Mott gap as a derivative discontinuity: stretched H₂ as a half-filled Hubbard dimer

PROBLEM

Model. Two equal H sites, one orbital per site, two electrons, zero temperature.

H = −t Σ_σ (c†₁σ c₂σ + c†₂σ c₁σ) + U (n₁↑n₁↓ + n₂↑n₂↓), with t > 0 and U > 0.

Data.
- On-site repulsion, given as I − A of one H site: U = 12.85 eV.
- Assumed hoppings for three stages of stretching: t = 3 eV, 1 eV and 0.05 eV.
- Stretching is modelled by lowering t at fixed U.

Conventions.
- E(N) is the ground-state energy with N electrons.
- I = E(1) − E(2) and A = E(2) − E(3) for the dimer. Fundamental gap: E_g = I − A.
- The site energy is set to zero. A site energy ε would add Nε to E(N), which cancels in I − A.
- Density means the pair of site occupations (n₁, n₂). Hxc means Hartree, exchange and correlation together.

Find
(a) E_g as a function of U and t;
(b) the Kohn-Sham gap and the discontinuity Δ_Hxc at N = 2;
(c) the three gaps in eV at each t;
(d) the t at which Δ_Hxc is half of E_g, and the t at which E_g is smallest;
(e) the limit t/U → 0.

SOLUTION

(a) Fundamental gap

Check of U: an isolated site has energies 0, 0, U for 0, 1, 2 electrons. So I = 0, A = −U and I − A = U.

N = 1. The bonding orbital gives E(1) = −t.

N = 2. Write |ij⟩ for spin up on site i and spin down on site j.
- Covalent singlet: C = (|12⟩ + |21⟩)/√2, with ⟨C|H|C⟩ = 0.
- Ionic singlet: P = (|11⟩ + |22⟩)/√2, with ⟨P|H|P⟩ = U.
- Each hop contributes −t, so ⟨P|H|C⟩ = −2t.

The 2×2 problem gives E² − UE − 4t² = 0. With s = √(U² + 16t²), the lower root is

E(2) = (U − s)/2 < 0.

The other two-electron states are the triplet at 0 and the odd ionic singlet at U. Both lie higher.

N = 3. Let both sites hold a spin-up electron. The spin-up hopping energy is −t + t = 0. The one spin-down electron meets a repulsion U on either site and gains −t by hopping:

E(3) = U − t.

Gap:

E_g = E(1) + E(3) − 2E(2) = −t + U − t − U + s

E_g = √(U² + 16t²) − 2t.

(b) Kohn-Sham gap and discontinuity

Fractional N. With E(0) = 0 and E(4) = 2U, the second differences of E(N) are
- at N = 1 and N = 3: (U + 4t − s)/2 > 0, since (U + 4t)² > s²;
- at N = 2: s − 2t > 0.

E(N) is therefore convex. For N between two adjacent integers the ground ensemble mixes those two integers, and E is linear in between.

Density. The ground states for N = 1, 2, 3 have equal site occupations, so n₁ = n₂ = N/2 throughout 1 ≤ N ≤ 3. The non-interacting dimer with equal site potentials has the same density. Its orbital energies are v − t and v + t, where v is the common site potential:

Kohn-Sham gap = (v + t) − (v − t) = 2t.

Hxc potential. The site energy is zero, so at this density E_Hxc(N) = E(N) − T_s(N), where T_s is the non-interacting hopping energy:

T_s(1) = −t, T_s(2) = −2t, T_s(3) = −t.

E_Hxc is symmetric in n₁ and n₂. Taking its derivatives to exist at non-integer N, they are equal on the two sites: ∂E_Hxc/∂n₁ = ∂E_Hxc/∂n₂ = v_Hxc. With dn₁ = dn₂ = dN/2 this gives v_Hxc = dE_Hxc/dN.

Just below N = 2:
v⁻ = [E(2) − E(1)] − (−t) = (U − s)/2 + 2t.

Just above N = 2:
v⁺ = [E(3) − E(2)] − (+t) = (U + s)/2 − 2t.

The density is continuous at N = 2, while the potential jumps by the same constant on both sites:

Δ_Hxc = v⁺ − v⁻ = √(U² + 16t²) − 4t.

Sum: 2t + Δ_Hxc = E_g.
Check at U = 0: s = 4t, so Δ_Hxc = 0 and E_g = 2t.

(c) Numbers

Worked line for t = 1 eV:
s = √[(12.85 eV)² + 16 (1 eV)²] = 13.458 eV
E_g = 13.458 eV − 2 × 1 eV = 11.458 eV
Kohn-Sham gap = 2 × 1 eV = 2.000 eV
Δ_Hxc = 13.458 eV − 4 × 1 eV = 9.458 eV

Potentials at the same t:
v⁻ = 1.696 eV, v⁺ = 11.154 eV.

All three stages:

t = 3 eV
  E_g = 11.582 eV; Kohn-Sham gap = 6.000 eV; Δ_Hxc = 5.582 eV
  share Δ_Hxc/E_g = 48.2 %

t = 1 eV
  E_g = 11.458 eV; Kohn-Sham gap = 2.000 eV; Δ_Hxc = 9.458 eV
  share Δ_Hxc/E_g = 82.5 %

t = 0.05 eV
  E_g = 12.752 eV; Kohn-Sham gap = 0.100 eV; Δ_Hxc = 12.652 eV
  share Δ_Hxc/E_g = 99.2 %

These are results of the model with the assumed t.

(d) Two special hoppings

Half share. Δ_Hxc = E_g/2 means Δ_Hxc = 2t, so s = 6t and U² = 20t²:

t_half = U/(2√5) = 12.85 eV/(2√5) = 2.873 eV.

The share is 1 − 2t/E_g, and E_g/t = √((U/t)² + 16) − 2 grows as t falls. Hence the discontinuity is more than half of the gap for every t < t_half.

Smallest gap. dE_g/dt = 16t/s − 2 = 0 gives s = 8t, so U² = 48t²:

t_min = U/(4√3) = 1.855 eV
E_g(t_min) = 6t_min = (√3/2) U = 11.128 eV.

The ratio t/s grows with t, so the slope changes from negative to positive at t_min: a minimum. There the Kohn-Sham gap is 2t_min and Δ_Hxc is 4t_min, two thirds of E_g.

On stretching, E_g first falls to this minimum if t starts above t_min, then rises towards U. Δ_Hxc rises all the way, because dΔ_Hxc/dt = 16t/s − 4 < 0 for s > 4t.

The plot below shows E_g and its two parts, the Kohn-Sham gap and Δ_Hxc, against t at fixed U = 12.85 eV; stretching runs from right to left. The two parts cross at t_half, and E_g has its shallow minimum at t_min. Towards t = 0 the Kohn-Sham gap vanishes and Δ_Hxc merges with E_g.

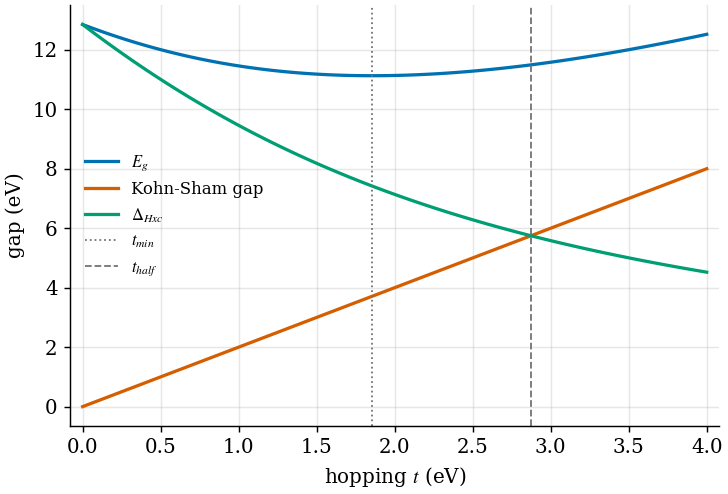

(e) Limit t/U → 0

At fixed U, as t → 0:
Kohn-Sham gap = 2t → 0
Δ_Hxc → U = 12.85 eV
E_g → U = 12.85 eV
Δ_Hxc/E_g → 1

The Kohn-Sham orbitals become degenerate while adding an electron still costs U more than removing one returns. In this limit the whole Mott gap is the jump of the Hxc potential at N = 2.